# Inferring hopping and strain coupling from the pseudo-Landau levels of a graphene disc

## Problem

A model graphene disc of radius $R=$ 100 nm carries the in-plane displacement

$$(u_x,u_y)=c\,(2xy,\;x^2-y^2),\qquad c>0,$$

with $x$ along a zigzag direction and the origin at the disc centre. The largest principal strain, reached at the rim, is $\varepsilon_m=$ 5 ± 0.1 percent. The unstrained bond length is assumed to be $d=$ 0.14 nm.

A real magnetic field $B$ is applied perpendicular to the disc. The density of states at the centre then shows two pairs of first Landau peaks, one pair from each valley. Each pair has a peak at $E_D+E$ and one at $E_D-E$, where $E_D$ is the Dirac energy. Half the separation within a pair is $E$, so $E_D$ drops out. The values below are made for the exercise and rounded as data are.

| $B$ (T) | larger $E_+$ (meV) | smaller $E_-$ (meV) |
|---|---|---|
| 3 | 138.1 | 112.2 |
| 6 | 148.3 | 97.9 |
| 9 | 159.3 | 79.4 |

Each energy has an independent standard error $\sigma=$ 0.4 meV. The errors of $B$, $R$ and $d$ are set to zero.

Find, with standard errors:

1. the strain-induced pseudomagnetic field $B_s$;
2. the coupling $b=-\mathrm d\ln t/\mathrm d\ln d>0$;
3. the unstrained nearest-neighbour hopping $t$.

**Premises.** One orbital per site; nearest-neighbour hopping; both sublattices follow the same smooth displacement; first order in strain and in wave vector measured from the valley, with their products dropped; no spin splitting; Landau levels of the unbounded plane.

## Solution

### 1. From strain to a field

The bonds from sublattice A to B are

$$\boldsymbol\delta_1=d(0,1),\qquad \boldsymbol\delta_{2,3}=d\left(\pm\tfrac{\sqrt3}{2},-\tfrac12\right).$$

With hopping terms $-t_n$, the off-diagonal element is $H_{AB}=-\sum_n t_n e^{i\mathbf k\cdot\boldsymbol\delta_n}$. Take $\mathbf K=(4\pi/(3\sqrt3 d),0)$, so the three phases $\mathbf K\cdot\boldsymbol\delta_n$ are $0,\,2\pi/3,\,-2\pi/3$. For $\mathbf k=\mathbf K+\mathbf q$ and equal hoppings,

$$H_{AB}=\hbar v\,(q_x-iq_y),\qquad \hbar v=\tfrac32\,td .$$

Strain changes each hopping by

$$\delta t_n=-bt\,\frac{\boldsymbol\delta_n\cdot\varepsilon\,\boldsymbol\delta_n}{d^2}.$$

Summing these changes with the phases at $\mathbf K$ gives

$$-\sum_n\delta t_n e^{i\mathbf K\cdot\boldsymbol\delta_n}
=bt\left[\tfrac34(\varepsilon_{yy}-\varepsilon_{xx})-\tfrac{3i}{2}\varepsilon_{xy}\right]
=\hbar v\,(a_x-ia_y),$$

$$\mathbf a=\frac{b}{2d}\,(\varepsilon_{yy}-\varepsilon_{xx},\;2\varepsilon_{xy}).$$

Hence $\mathbf q\to\mathbf q+\mathbf a$. The displacement has $\varepsilon_{xx}=2cy$, $\varepsilon_{yy}=-2cy$ and $\varepsilon_{xy}=2cx$, so

$$\mathbf a=\frac{2bc}{d}(-y,x),\qquad \partial_xa_y-\partial_ya_x=\frac{4bc}{d}.$$

An electron of charge $-e$ in a real field has $\mathbf q\to\mathbf q+e\mathbf A/\hbar$. Comparison gives the uniform pseudofield

$$B_s=\frac{4\hbar bc}{ed}.$$

At $-\mathbf K$ the phases are conjugated. The linear term becomes $-\hbar v(q_x+iq_y)$ and the strain term becomes $\hbar v(a_x+ia_y)$, so $\mathbf q\to\mathbf q-\mathbf a$. The pseudofield is opposite there, while the real field keeps its sign.

The principal strains at distance $r$ from the centre are $\pm2cr$. Thus $c=\varepsilon_m/(2R)$, and

$$b=\frac{ed\,B_s}{4\hbar c}=\frac{edR\,B_s}{2\hbar\varepsilon_m}.$$

### 2. From the field to the levels

Let $\boldsymbol\Pi$ be the shifted wave-vector operator and $\kappa>0$ the curl of its vector potential. Then $[\Pi_x,\Pi_y]=-i\kappa$ and

$$(\Pi_x-i\Pi_y)(\Pi_x+i\Pi_y)=\Pi^2+\kappa .$$

The operator $\Pi^2$ has eigenvalues $(2m+1)\kappa$ with $m=0,1,\dots$, so the squared level energies are $2n\hbar^2v^2\kappa$. A reversed curl exchanges the two factors and leaves the energies unchanged.

For $0<B<B_s$ the valleys have $\kappa=e(B_s\pm B)/\hbar$. With $n=1$ and $\hbar v=\frac32td$,

$$E_\pm^2=s\,(B_s\pm B),\qquad s=\frac{9e\,d^2t^2}{2\hbar}.$$

Squared energy is therefore linear in a signed field $\beta$, with $\beta=+B$ for the larger energy and $\beta=-B$ for the smaller. The slope gives $t$; the ratio of intercept to slope gives $B_s$.

### 3. Inversion

Write $y_i=E_i^2$ for the $N=6$ data. The signed fields come in opposite pairs, so $\sum\beta_i=0$. Unweighted least squares for $y=p+s\beta$ gives

$$p=\frac1N\sum_i y_i,\qquad s=\frac1Q\sum_i\beta_iy_i,\qquad Q=\sum_i\beta_i^2 .$$

The numbers are

- $p=$ 0.01582 eV²;
- $s=$ 0.001054 eV²/T;
- $B_s=p/s=$ 15.01 T.

The fitted $B_s$ exceeds the largest applied field, as the assignment of the branches requires. From

$$t=\frac1{3d}\sqrt{\frac{2\hbar s}{e}}$$

and the expression for $b$ follow

$$b=3.19,\qquad t=2.804\ \text{eV}.$$

Both rest on the assumed $d$. Since $b\propto d$ and $t\propto1/d$ at fixed data, the product $bt=$ 8.95 eV does not depend on that assumption.

Do the measured energies of both branches follow one straight line in the signed field? The plot shows the six values of $E^2$ against $\beta$, together with the least-squares line $p+s\beta$. The points lie close to the line, which, extended beyond the data, reaches zero at $\beta=-B_s=$ −15.01 T.

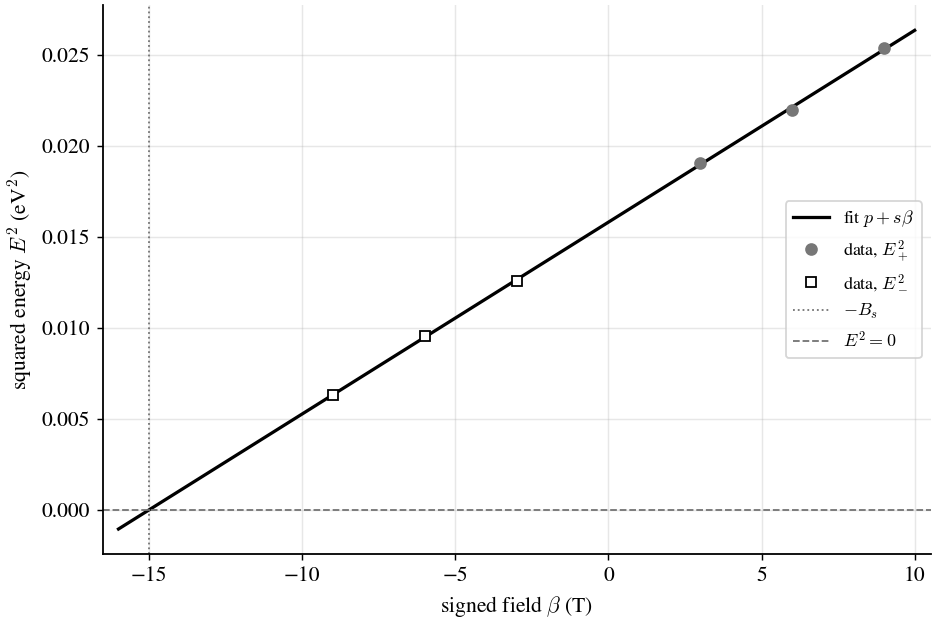

The energies do not fix the sign of $bc$: reversing it exchanges the valleys and leaves the two energies at each $B$ unchanged. The premises $b>0$ and $c>0$ fix the sign.

### 4. How errors carry through

To first order, $\mathrm dy_i=2E_i\,\mathrm dE_i$. Since $\ln B_s=\ln p-\ln s$,

$$\mathrm d\ln B_s=\sum_i\left(\frac1{Np}-\frac{\beta_i}{Qs}\right)2E_i\,\mathrm dE_i .$$

Independent errors add in squares:

$$V_B\equiv\operatorname{var}(\ln B_s)=4\sigma^2\sum_i y_i\left(\frac1{Np}-\frac{\beta_i}{Qs}\right)^2 .$$

Evaluate the variance on the fitted line, $y_i=p+s\beta_i$. With $\sum\beta_i=\sum\beta_i^3=0$ the sum becomes

$$\frac1{Np}-\frac2{Np}+\frac p{Qs^2},$$

and therefore

$$V_B=\frac{4\sigma^2}{p}\left(\frac{B_s^2}{Q}-\frac1N\right).$$

The same steps for $\ln t=\frac12\ln s+\text{const}$ give

$$V_t\equiv\operatorname{var}(\ln t)=\frac{\sigma^2B_s^2}{pQ},\qquad
\operatorname{cov}(\ln t,\ln B_s)=-\tfrac12V_B .$$

The covariance is negative because an overestimated slope raises $t$ and lowers $B_s=p/s$.

The strain enters $b$ as $1/\varepsilon_m$. Its error $\sigma_\varepsilon$ is independent of the energy errors, so

$$\operatorname{var}(\ln b)=V_B+\left(\frac{\sigma_\varepsilon}{\varepsilon_m}\right)^2 .$$

| Contribution to relative error | Percent |
|---|---|
| energies, in $B_s$ and $b$ | 0.54 |
| peak strain, in $b$ | 2.0 |
| both, in $b$ | 2.1 |
| energies, in $t$ | 0.30 |

The strain error contributes more to $b$ than the energy errors do. It does not enter $B_s$ or $t$. The correlation coefficient of $\ln b$ and $\ln t$ is

$$\rho=-\frac{V_B}{2\sqrt{V_t\operatorname{var}(\ln b)}}=−0.24.$$

**Choice of field.** One pair at a single field $B$ has $N=2$ and $Q=2B^2$. The variance reduces to

$$V_B=\frac{2\sigma^2}{p}\left(\frac{B_s^2}{B^2}-1\right),$$

which falls as $B$ rises towards $B_s$. At the fitted $p$ and $B_s$, a pair at 3 T gives a relative error of 2.2 percent in $B_s$; a pair at 9 T gives 0.60 percent.

### 5. Checks

**Sum of squares.** For $B<B_s$, the sum $E_+^2+E_-^2=2sB_s$ is independent of $B$. The three measured sums span 104 meV². The standard error of one sum is $2\sigma\sqrt{2p}=$ 142 meV², which is larger than this span.

**Return to the data.** The inferred $b$ and $t$, put back into the formulas for $B_s$ and $E_\pm$, give:

| $B$ (T) | $E_+$ (meV) | $E_-$ (meV) |
|---|---|---|
| 3 | 137.8 | 112.5 |
| 6 | 148.8 | 97.5 |
| 9 | 159.1 | 79.6 |

Every difference from the data is below $2\sigma$.

**Rim.** Let $\ell^2=\hbar/[e(B_s-B)]$ and $w=r^2/(2\ell^2)$. The $n=1$ plane states with density at the centre have components with radial densities $e^{-w}$, $we^{-w}$ or $(1-w)^2e^{-w}$, each normalised in $w$. For $w_R=R^2/(2\ell^2)\ge1$ the largest weight beyond the rim is

$$\int_{w_R}^{\infty}(1-w)^2e^{-w}\,\mathrm dw=(1+w_R^2)e^{-w_R}.$$

For the smaller energy at 9 T, where $\ell$ is largest, this equals 3.0 × 10⁻¹⁷.

## Result

| Quantity | Value | Standard error |
|---|---|---|
| $B_s$ (T) | 15.01 | 0.08 |
| $b$ | 3.19 | 0.07 |
| $t$ (eV) | 2.804 | 0.008 |

These are parameters of the stated model at the assumed bond length.